PHILIBERT ABSORPTION FACTOR FOR BULK MICROANALYSIS

An electron beam generates characteristic X-rays below the surface of a solid, and the solid absorbs part of them on their way out. The Philibert factor f is the fraction of the intensity generated towards the detector that escapes. The six problems below derive f from a depth distribution and use it to turn a measured copper intensity into a composition.

CONVENTIONS

• The sample is flat, homogeneous and thick enough to be treated as a half-space. The beam enters along the surface normal.
• The take-off angle ψ is measured from the surface plane to the direction of the detector, with 0 < ψ ≤ π/2. The detector subtends a small solid angle, so one value of ψ serves for all detected photons.
• The mass depth z is the density ρ times the depth below the surface. Its unit is g/cm².
• φ(z) dz is the intensity generated towards the detector between z and z + dz, before absorption.
• μ/ρ is the mass attenuation coefficient of the sample for the line in question, in cm²/g. A photon that is absorbed or scattered counts as lost.
• X-rays excited by other X-rays are left out of the model.

PROBLEM 1. ESCAPE FROM ONE DEPTH

A photon starts at mass depth z and heads for the detector. Find its probability of escape, and write the emitted fraction f for a general φ(z).

Solution

The depth in length units is z/ρ. The straight path to the surface makes the angle ψ with the surface plane, so its length is z/(ρ sin ψ). The Beer–Lambert law with linear coefficient μ gives the escape probability

exp[−μ z/(ρ sin ψ)] = exp(−Xz), with X = (μ/ρ) cosec ψ. (1)

X has the unit cm²/g, so Xz is a pure number. Each layer contributes φ(z) exp(−Xz) dz to the emitted intensity. Division by the generated intensity gives

f(X) = ∫ φ(z) exp(−Xz) dz / ∫ φ(z) dz, (2)

where both integrals run from 0 to ∞. A constant factor in φ cancels, so the shape of φ is sufficient.

PROBLEM 2. THE DEPTH DISTRIBUTION

The simplified Philibert model multiplies two factors. The first, exp(−sz), describes the loss of ionising power with depth. The second, 1 − exp(−sz/h), describes the build-up of path length per unit depth as scattering tilts the electrons away from the normal. Here s > 0 has the unit cm²/g and h > 0 is a pure number. The model sets the build-up factor to zero at the surface.

(a) Write φ and find its maximum.
(b) Find the total generated intensity.
(c) Find the share T(Z) that is generated below mass depth Z.

Solution

(a) Multiplying the two factors gives, up to a constant,

φ(z) = exp(−sz) − exp[−s(1 + 1/h)z]. (3)

The derivative is

dφ/dz = s exp(−sz) {−1 + (1 + 1/h) exp(−sz/h)}.

The brace equals 1/h at z = 0 and falls steadily towards −1. It therefore crosses zero once, from positive to negative, and φ has a single maximum at

z_max = (h/s) ln(1 + 1/h).

(b) Each exponential integrates to the inverse of its decay constant:

∫ φ dz = 1/s − h/[s(1 + h)] = 1/[s(1 + h)]. (4)

(c) The same integration from Z to ∞ gives

exp(−sZ)/s − h exp[−s(1 + 1/h)Z]/[s(1 + h)].

Division by (4) yields

T(Z) = (1 + h) exp(−sZ) − h exp[−s(1 + 1/h)Z]. (5)

At Z = 0 this equals 1, as it must.

PROBLEM 3. THE ABSORPTION FACTOR

Insert (3) into (2) and find f(X).

Solution

The factor exp(−Xz) adds X to both decay constants. The numerator of (2) is

1/(s + X) − 1/(s + s/h + X) = (s/h) / [(s + X)(s + s/h + X)].

Dividing by (4) means multiplying by s(1 + h):

f(X) = s²(1 + h)/h / [(s + X)(s + s/h + X)].

Take s out of each bracket in the denominator, so that s² cancels. Then multiply the second bracket by the h that stands in the denominator:

h(1 + 1/h + X/s) = 1 + h(1 + X/s).

The result is the Philibert absorption factor

f(X) = (1 + h) / {(1 + X/s)[1 + h(1 + X/s)]}. (6)

At X = 0 both numerator and denominator equal 1 + h, so f = 1: without absorption everything escapes.

PROBLEM 4. WHAT THE FACTOR SAYS

Let u = X/s.

(a) Split f into two simple factors and bound it for u > 0.
(b) Find the mean mass depth ⟨z⟩ of generation.
(c) Compare f with the escape probability from the mean depth.

Solution

(a) The square bracket in (6) is 1 + h + hu. Dividing it by 1 + h gives

f = 1/(1 + u) × 1/[1 + hu/(1 + h)]. (7)

Both factors fall as u grows, so f falls with X and rises with s. Since h/(1 + h) lies between 0 and 1, the second factor lies between 1/(1 + u) and 1. Hence

1/(1 + u)² < f < 1/(1 + u).

The upper bound is the limit h → 0, in which the build-up is immediate and φ is a single exponential.

(b) Equation (2) says that f(X) is the mean of exp(−Xz) over the generated intensity. Its slope at X = 0 is therefore −⟨z⟩. The slope of the product (7) at X = 0 is −(1/s)[1 + h/(1 + h)], so

⟨z⟩ = (1 + 2h)/[s(1 + h)]. (8)

(c) For x > 0, ln(1 + x) < x. Applied to both factors of (7), this gives

ln f > −u − hu/(1 + h) = −X⟨z⟩.

Thus f > exp(−X⟨z⟩). Placing all the emission at the mean depth overstates the absorption.

The factor f runs between its two bounds, closer to the upper one, while the escape probability from the mean depth falls away from f as u grows and finally drops below even the lower bound. All four quantities are plotted against u, with an assumed build-up parameter h = 0.08.

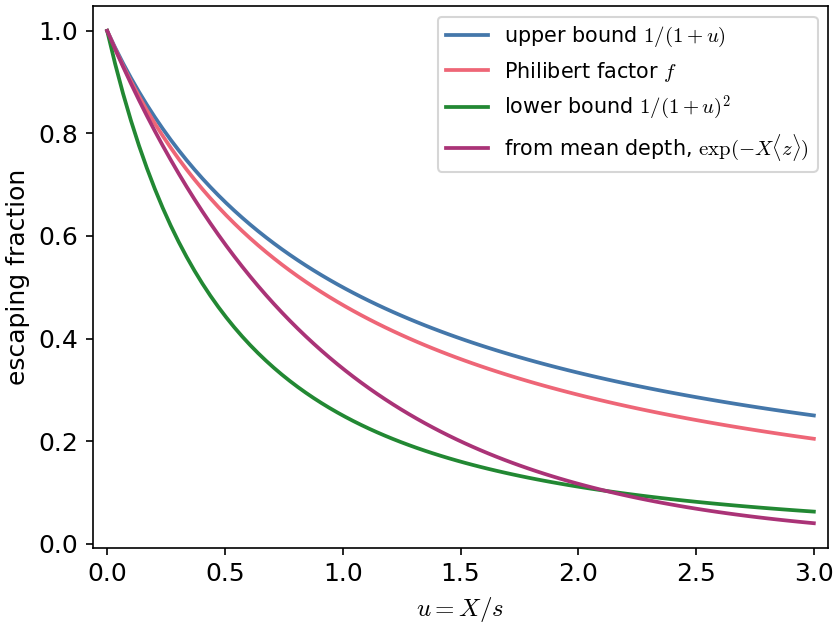

PROBLEM 5. FROM AN INTENSITY RATIO TO A COMPOSITION

A Cu-Sn sample and a pure copper standard are measured with the same beam, angle and detector. The ratio of their Cu K intensities, sample over standard, is k, with 0 < k < 1. Take these premises:

• The generated Cu K intensity is proportional to the copper mass fraction w, with the same constant in sample and standard.
• s and h are the same in both.
• Atoms attenuate independently, so μ/ρ is the average of the elemental coefficients weighted by mass fraction.
• Tin attenuates the line more strongly per unit mass than copper does.

Show that k fixes w, and solve for it.

Solution

Let u_Cu and u_Sn be the values of X/s for pure copper and pure tin, both for the Cu K line. The mixture rule makes u linear in w:

u = w u_Cu + (1 − w) u_Sn. (9)

With f written as a function of u, and f_Cu = f(u_Cu), the intensity ratio is

k = w f(u)/f_Cu. (10)

As w rises from 0 to 1, u falls because u_Sn > u_Cu, and f(u) rises. The right side of (10) therefore grows steadily from 0 to 1, and each k between 0 and 1 belongs to one w.

To find it, solve (9) for the mass fraction:

w = (u_Sn − u)/(u_Sn − u_Cu). (11)

Define g = k f_Cu (u_Sn − u_Cu). Inserting (6) and (11) into (10) gives

g(1 + u)(1 + h + hu) = (1 + h)(u_Sn − u).

Expanding the product and dividing by g leads to

hu² + Bu − G = 0,
B = 1 + 2h + (1 + h)/g,
G = (1 + h)(u_Sn/g − 1).

Because k < 1, f_Cu < 1 and u_Sn − u_Cu < u_Sn, we have g < u_Sn and G > 0. The product of the two roots, −G/h, is negative, so one root is positive:

u = 2G/[B + √(B² + 4hG)]. (12)

Equation (11) then gives w. No iteration is needed, although the absorption depends on the unknown composition.

PROBLEM 6. CU K EMISSION FROM A CU-SN SOLDER PAD

A model solder pad, 5000 nm thick, is examined at 20 kV with a take-off angle of 40°. The made-up reading is k = 0.38. The Cu K emission is treated as one line. The model uses these assumed parameters:

• mass attenuation coefficients for the line: 50 cm²/g in copper and 250 cm²/g in tin
• build-up parameter: h = 0.08
• pad density: 8 g/cm³
• electron parameter: s = s₁/[(V/V_c)ⁿ − 1] for V > V_c, where V is the accelerating voltage, with s₁ = 12000 cm²/g, n = 1.65 and V_c = 9 kV

V_c is the ionisation energy of the copper K shell divided by the elementary charge.

(a) Find the copper mass fraction and the emitted fraction.
(b) Check that the pad may be treated as a half-space.
(c) Find the emitted fraction from the same pad at 15 kV.

Solution

(a) The voltage law gives s = 4390 cm²/g. With cosec ψ = 1.56, the end values are

u_Cu = 0.0177
u_Sn = 0.0886

and (6) gives f_Cu = 0.9813 for the standard. Equation (12) then gives u = 0.0605 for the pad, which corresponds to X = 265 cm²/g. The results are

copper mass fraction w = 0.3972
emitted fraction f = 0.9388

As a check, w f/f_Cu = 0.3800, which returns the reading.

The pad absorbs a larger share of the line than the standard does, so w exceeds k. Setting w equal to k would understate the copper mass fraction by 4.33 % of its value.

(b) Equation (8) gives a mean mass depth of 2.45 × 10⁻⁴ g/cm². Division by the density turns this into a mean depth of 306 nm. The mass thickness of the pad is 0.00400 g/cm². By (5), the share of the intensity that a half-space would generate below this depth is 2.6 × 10⁻⁸, less than one part in a million.

The same bound holds for the emitted intensity. The escape probability falls with depth, so absorption reduces the share that comes from below the pad thickness. Within the model, the pad can therefore be treated as a half-space to better than one part in a million.

(c) At 15 kV the voltage law gives s = 9070 cm²/g. X is unchanged, because it depends on composition and angle. Equation (6) now gives f = 0.9695. The absorbed fraction 1 − f drops from 6.12 % to 3.05 %: the lower voltage raises s, which by (8) brings the generation closer to the surface.

These numbers belong to the model pad with its assumed parameters. For another pad, the same steps apply under the premises of Problem 5: compute s and the two end values of u, solve (12), and obtain w from (11) and f from (6).